# Shooting into a metal: what one more digit buys

I want the potential $\phi$ inside a metal contact on silicon, in linear Thomas-Fermi screening: $\phi''=\phi/L^2$ with $L=0.5$ Å. The field at the surface fixes the starting slope, $-117$ mV/Å. The surface value $\phi(0)$ is unknown, so I guess it, follow the solution inwards, and ask whether it settles to zero deep in the metal. Five guesses:

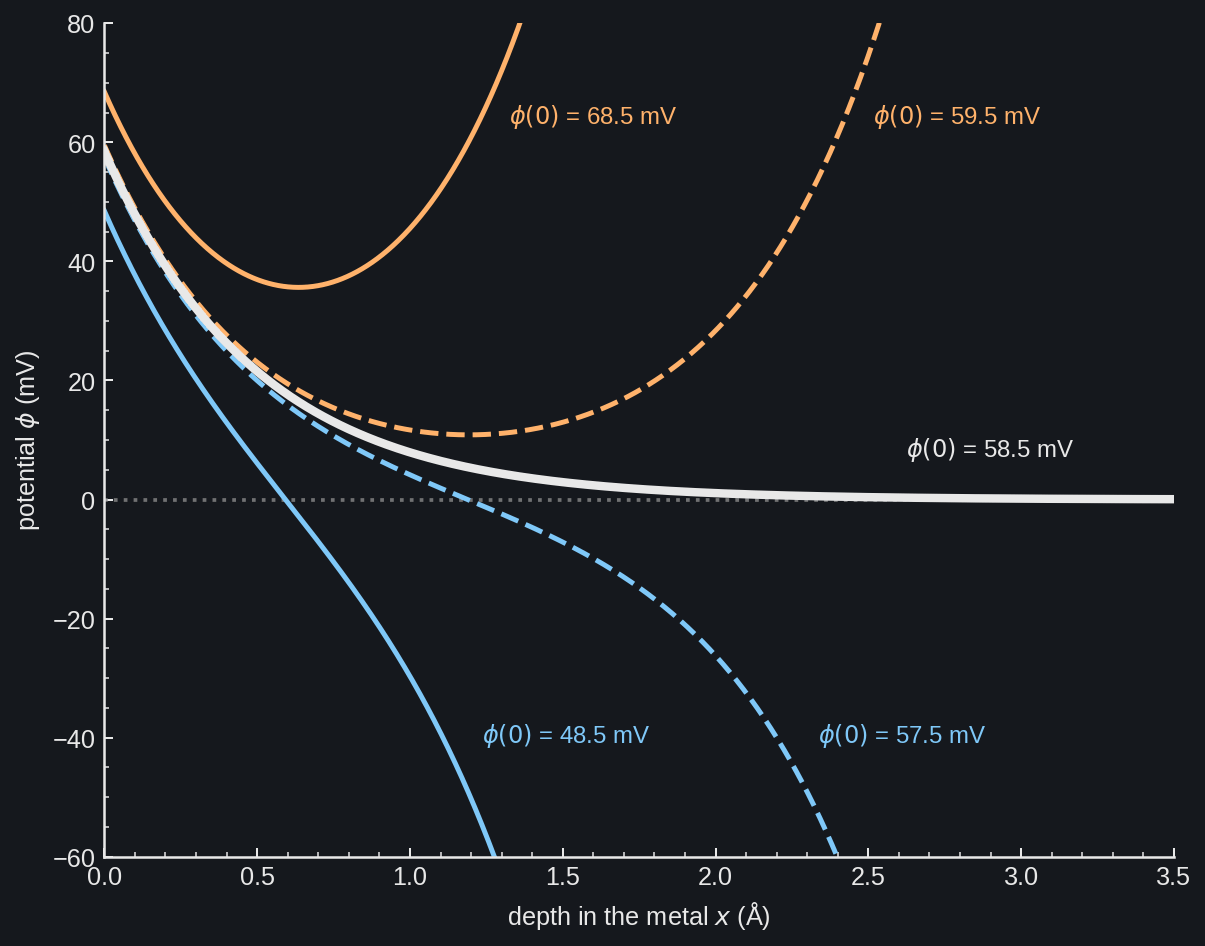

All five start parallel, and only the white one settles. The side on which a trial escapes tells me which way to correct the guess, so bisection will work.

The solid coloured curves start 10 mV off, the dashed ones 1 mV off. What did that factor of ten buy? Along the bottom edge, the blue curves leave the frame at about 1.28 and 2.40 Å, a gain of 1.12 Å. But where they cross the dotted zero line, the gain is clearly smaller. Why two different gains?

Try the error alone. The equation is linear and the starting slope is shared, so an initial error $\delta$ grows as $\delta\cosh(x/L)$, soon close to $\tfrac12\delta e^{x/L}$.

- **Leaving the frame:** the error must reach a nearly fixed size. A tenfold smaller $\delta$ delays that by $L\ln 10=0.5\times2.303=1.15$ Å. Close to the 1.12 Å I read; the white curve hasn't quite vanished at the first exit.
- **Crossing zero:** the error only has to match the white curve, which is itself shrinking as $e^{-x/L}$. Their ratio grows as $e^{2x/L}$, so the delay should be half as long, 0.58 Å. Reading the two blue crossings off the dotted line agrees.

So the stopping test matters. For a guess 0.1 mV too low, waiting for $-60$ mV means integrating to about $2.40+1.15=3.55$ Å, just beyond this plot. A sign change would give the same verdict near 1.8 Å.

New settings: stop at $\phi=0$ (guess too low) or at $\phi'=0$ (too high), whichever comes first, then bisect.